Steady nitride coverage of a silicon target sputtered in argon and nitrogen

A silicon target sputtered in an Ar/N₂ mixture carries nitride on a fraction θ of its surface. Nitrogen molecules from the gas turn bare silicon into nitride, and argon ions remove nitrogen from the nitride. Under the premises below the two rates balance at

θ = 2αF / (2αF + jYc).

The derivation counts nitrogen atoms on the target. The result is then written in terms of pressure and current and applied to a model target.

1. Quantities and conventions

F is the number of N₂ molecules that strike the target per unit area and time. It counts molecules, not atoms.

j is the number of ions that strike the target per unit area and time.

α is the probability that an N₂ molecule striking bare silicon splits and leaves both of its atoms bound there.

Yc is the mean number of nitrogen atoms removed from the target per ion striking nitride. It counts atoms, whether they leave singly or in clusters.

Nₛ is the number of nitrogen atoms per unit area of nitride-covered surface.

θ is the covered fraction of the area considered, so 1 − θ is the bare fraction.

All six are averages over an area large enough that random fluctuations of the counts can be left out. The quantities α, F, j, Yc and Nₛ are positive.

2. Premises

(a) F and j are uniform over the area considered and constant in time.

(b) The surface consists of two kinds of patches. Bare silicon holds no nitrogen, and nitride holds Nₛ nitrogen atoms per unit area.

(c) A molecule that strikes bare silicon sticks with probability α, whatever the value of θ. A molecule that strikes nitride returns to the gas.

(d) The ions are argon ions and bring no nitrogen. Each ion that strikes nitride removes Yc nitrogen atoms on average, whatever the value of θ.

(e) No other process changes the amount of nitrogen. In particular, sputtered nitrogen does not return to the target, no nitrogen is driven into the bulk, and none evaporates.

3. The nitrogen balance

Take a target area A. By premise (b) its covered part has the area θA and holds Nₛ atoms per unit area, so the nitrogen inventory is

N = NₛAθ. (1)

Gain. During a short time dt, FA dt molecules strike the area. Because the flux is uniform, the share 1 − θ of them meets bare silicon. Of these, the share α sticks, and each sticking molecule delivers two atoms. The gain is therefore

dN(gain) = 2αF(1 − θ)A dt. (2)

Loss. During the same time jA dt ions strike the area. The share θ of them meets nitride, and each of these removes Yc nitrogen atoms on average. An ion that meets bare silicon removes no nitrogen, because none is there. The loss is

dN(loss) = jYcθA dt. (3)

By premise (e) the change of the inventory is the gain minus the loss. Inserting (1) on the left and dividing by A dt gives

Nₛ dθ/dt = 2αF(1 − θ) − jYcθ. (4)

Every term has the dimension of atoms per area and time.

4. The steady state

In the steady state dθ/dt = 0, and equation (4) becomes

2αF(1 − θ) = jYcθ. (5)

Multiplying out the left side and collecting the terms in θ gives

2αF = (2αF + jYc)θ. (6)

The bracket is a sum of positive terms and can be divided out:

θ = 2αF / (2αF + jYc). (7)

Equation (6) is linear in θ with a nonzero coefficient, so there is one steady state for each set of fluxes. The numerator is positive and smaller than the denominator, so 0 < θ < 1.

The density Nₛ has dropped out. It sets how many atoms must be exchanged before the balance is reached, but it does not move the balance.

Dividing numerator and denominator by jYc shows that the coverage depends on one ratio:

θ = r/(1 + r), with r = 2αF/(jYc). (8)

Here r compares the nitrogen uptake of a fully bare surface with the nitrogen loss of a fully covered one. At r = 1 half of the target is covered. As r tends to zero, θ tends to zero. As r grows without bound, θ tends to one.

5. Where the factor 2 belongs

The factor 2 converts molecules into atoms, because F counts molecules while Yc counts atoms. Other ways of counting change the look of the formula but not the coverage.

If the incoming flux is given in atoms, Fₐ = 2F, then θ = αFₐ/(αFₐ + jYc).

If the yield is given as the equivalent number of N₂ molecules removed per ion, Y₂ = Yc/2, then inserting Yc = 2Y₂ cancels the factor 2 throughout, and θ = αF/(αF + jY₂).

If the yield is given in formula units Si₃N₄ per ion, Yᵤ, each unit carries four nitrogen atoms. Then Yc = 4Yᵤ, and θ = αF/(αF + 2jYᵤ).

6. The same result from one surface site

The balance can also be read as the history of a single nitrogen site. Let all empty sites be equivalent and all filled sites be equivalent, with constant probabilities of change per unit time.

A bare patch of area B captures 2αFB atoms per unit time and offers NₛB empty sites. The rate at which a given empty site is filled is therefore

u = 2αF/Nₛ. (9)

A nitride patch of area B loses jYcB atoms per unit time from NₛB filled sites. The rate at which a given filled site is emptied is

w = jYc/Nₛ. (10)

The probability P(t) that a site empty at t = 0 has not yet been filled obeys dP/dt = −uP with P(0) = 1, so P = exp(−ut). The waiting time then has the probability density u exp(−ut), and its mean is

∫₀^∞ t u exp(−ut) dt = 1/u. (11)

In the same way, a filled site stays filled for the mean time 1/w. Over many cycles of filling and emptying, the fraction of time spent filled tends to

(1/w)/(1/u + 1/w) = u/(u + w). (12)

Inserting (9) and (10) cancels Nₛ and returns equation (7). The covered fraction of the target is thus the fraction of time for which one site holds nitrogen.

7. Approach to the steady state

Write θ∞ for the steady value (7), and define

τ = Nₛ/(2αF + jYc). (13)

Equation (4) can be rearranged as Nₛ dθ/dt = 2αF − (2αF + jYc)θ. Dividing by Nₛ and using 2αF = (2αF + jYc)θ∞ gives

dθ/dt = −(θ − θ∞)/τ. (14)

The deviation θ − θ∞ decays at a rate proportional to itself. With the starting value θ₀,

θ(t) = θ∞ + (θ₀ − θ∞) exp(−t/τ). (15)

The exponent is negative for every t > 0, so the steady state is stable at fixed F and j. It is approached from any starting coverage, without overshoot. The deviation has shrunk to a fraction ε of its first value when exp(−t/τ) = ε, that is, after

t(ε) = τ ln(1/ε). (16)

Both fluxes stand in the denominator of τ. Raising either of them shortens the transient, although they move the steady coverage in opposite directions.

8. From pressure and current to the fluxes

Molecular flux. Let the nitrogen in front of the target be an ideal gas in equilibrium at temperature T, with partial pressure p, number density n and molecular mass m. The velocity component v along the direction toward the target has the Maxwell distribution

f(v) = √(m/(2πkT)) exp(−mv²/(2kT)), (17)

where k is the Boltzmann constant. Molecules with a component v > 0 reach the surface within dt if they start in a layer of thickness v dt. They contribute n v f(v) dv to the flux, and

F = n ∫₀^∞ v f(v) dv. (18)

Substitute s = mv²/(2kT), so that v dv = (kT/m) ds. The remaining integral of exp(−s) from zero to infinity equals 1, which leaves

F = n √(m/(2πkT)) · kT/m = n √(kT/(2πm)). (19)

With n = p/(kT) this becomes

F = p/√(2πmkT). (20)

The pressure p is the partial pressure of nitrogen. Argon enters the coverage through the ion flux.

Ion flux. Let the ions be singly charged, and let each ion release γ electrons on average, with the same γ on bare silicon and on nitride. Let none of these electrons return, and let no other charges cross the surface. An arriving ion brings the charge +e, and each departing electron takes away −e. Both add to the current into the target, so the current density is J = ej(1 + γ), and

j = J/(e(1 + γ)). (21)

Coverage against pressure. Setting 2αF = jYc and using (20) gives the partial pressure for half coverage:

p½ = jYc √(2πmkT)/(2α). (22)

Since F is proportional to p, the ratio r in (8) equals p/p½, and

θ = p/(p + p½). (23)

Solving for p gives the pressure needed for a chosen coverage:

p = p½ θ/(1 − θ). (24)

9. Sensitivity to the inputs

From (8), dθ/dr = 1/(1 + r)². Multiplying by r gives

r dθ/dr = r/(1 + r)² = θ(1 − θ). (25)

The relative change of r is the sum of the relative changes of α and F, minus those of j and Yc. To first order in small changes, therefore,

dθ = θ(1 − θ)(dα/α + dF/F − dj/j − dYc/Yc). (26)

The prefactor satisfies 1/4 − θ(1 − θ) = (θ − 1/2)², which is never negative. It therefore has its maximum of 1/4 at half coverage, where a given relative error in any of the four inputs shifts θ the most.

10. A target with uneven ion flux

Where the ion flux varies across the target, equation (7) holds for each zone in which the premises are met. Consider two zones of equal area with the same F, α and Yc. Their ion fluxes are j(1 + δ) and j(1 − δ), with 0 < δ < 1, so the mean flux is still j. No sputtered nitrogen passes between the zones.

Abbreviate a = 2αF and b = jYc. The mean coverage is

θₘ = ½[a/(a + b + δb) + a/(a + b − δb)] = a(a + b)/((a + b)² − δ²b²). (27)

Dividing numerator and denominator by (a + b)², and using a/(a + b) = θ and b/(a + b) = 1 − θ, gives

θₘ = θ/(1 − δ²(1 − θ)²). (28)

Here θ is the coverage calculated from the mean ion flux. The denominator lies between 0 and 1, so θₘ > θ. The weakly bombarded zone gains more coverage than the strongly bombarded zone loses.

11. What the covered target consumes and emits

Nitrogen consumption. The target takes up αF(1 − θ) molecules per unit area and time. Inserting 1 − θ = jYc/(2αF + jYc) gives

C = αF jYc/(2αF + jYc). (29)

As F grows without bound, C tends to jYc/2. In this limit the ion flux sets the consumption, because uptake needs bare silicon and the ions have to expose it.

Emitted silicon. Let each ion that strikes bare silicon remove Yₘ silicon atoms. As a further premise, let the nitride patches lose silicon and nitrogen in the ratio 3:4 of Si₃N₄. An ion striking nitride then removes 3Yc/4 silicon atoms, and the mean silicon yield per ion is

Y(Si) = (1 − θ)Yₘ + (3/4)θYc. (30)

Its slope with respect to θ is 3Yc/4 − Yₘ. Nitride coverage lowers the silicon emission if Yₘ > 3Yc/4.

Emitted composition. The mean nitrogen yield per ion is θYc. The ratio of emitted nitrogen to emitted silicon is

ρ = θYc/[(1 − θ)Yₘ + (3/4)θYc]. (31)

Multiply numerator and denominator by 2αF + jYc. This replaces θ by 2αF and 1 − θ by jYc, after which Yc cancels:

ρ = 2αF/(jYₘ + (3/2)αF) = 4αF/(2jYₘ + 3αF). (32)

At fixed α, F, j and Yₘ the emitted composition does not depend on the compound yield. A smaller Yc raises the coverage by just the amount that keeps the ratio unchanged. For unlimited F the ratio tends to 4/3, the composition of Si₃N₄.

12. Numerical illustration

Consider a model silicon target in Ar/N₂. The nitrogen partial pressure is p = 0.02 Pa, the gas temperature is T = 300 K, and the total current density is J = 100 A/m². The molecular mass of N₂ is m = 28.014 amu.

The surface parameters are assumed:

α = 0.3
Yc = 0.4 nitrogen atoms per ion
Yₘ = 0.8 silicon atoms per ion
γ = 0.1 electrons per ion
Nₛ = 10¹⁵ cm⁻²

The results below therefore belong to the model.

Step 1: fluxes. Equation (20) gives F = 5.75 × 10²⁰ m⁻² s⁻¹. Equation (21) gives j = 5.67 × 10²⁰ m⁻² s⁻¹.

Step 2: competing rates. A fully bare surface would take up 2αF = 3.45 × 10²⁰ nitrogen atoms per m² and s. A fully covered one would lose jYc = 2.27 × 10²⁰ atoms per m² and s.

Step 3: coverage. Equation (7) gives

θ = 0.603.

Step 4: pressure dependence. Half coverage lies at p½ = 0.0132 Pa. With j held fixed, equation (23) gives:

N₂ pressure 0.0100 Pa: θ = 0.432
N₂ pressure 0.02 Pa: θ = 0.603
N₂ pressure 0.0400 Pa: θ = 0.752

A coverage of 0.9 requires 0.118 Pa by equation (24). At the original pressure, a pressure rise of 1 percent raises θ by 0.00239 to first order.

The plot below shows the steady coverage θ against the nitrogen partial pressure for total current densities of 50, 100 and 200 A/m², with T, α, Yc and γ held at the values above. Each curve rises steeply at first and then flattens, so the last part of the coverage costs the most pressure. Doubling the current density doubles the pressure at which a curve crosses the line of half coverage.

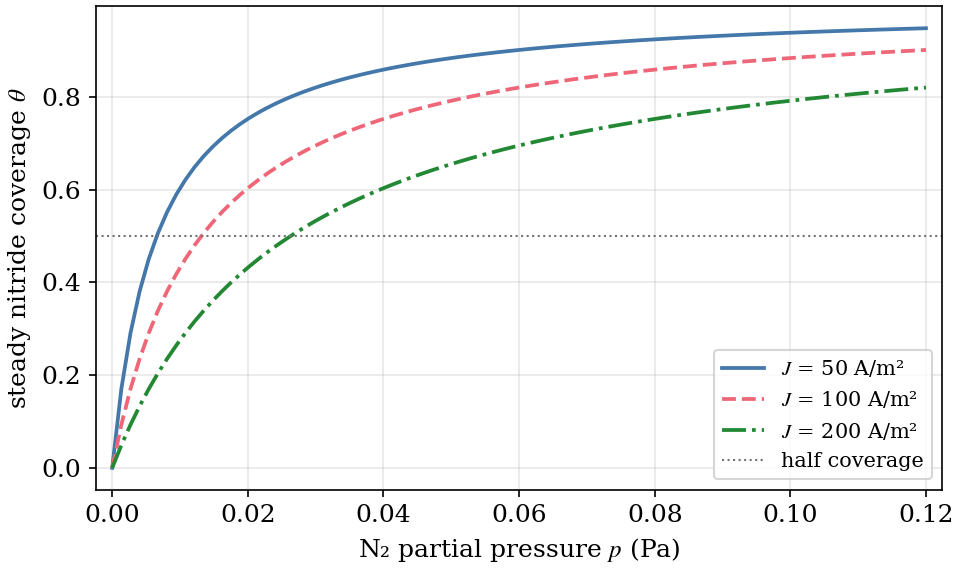

Step 5: settling time. Equation (13) gives τ = 0.0175 s. The deviation from the steady coverage falls to a fraction 0.01 of its first value after 0.0805 s.

Step 6: uneven bombardment. For two equal zones with δ = 0.8 and the same mean ion flux, equation (28) gives a mean coverage of 0.671, compared with 0.603 for uniform bombardment.

Step 7: consumption and emission. Under uniform bombardment the target consumes 6.84 × 10¹⁹ N₂ molecules per m² and s. The mean silicon yield is 0.498 atoms per ion, below the bare-silicon value of 0.8. The emitted flux contains 0.484 nitrogen atoms per silicon atom.

For this model target, the steady nitride coverage under uniform bombardment is 60.3 percent.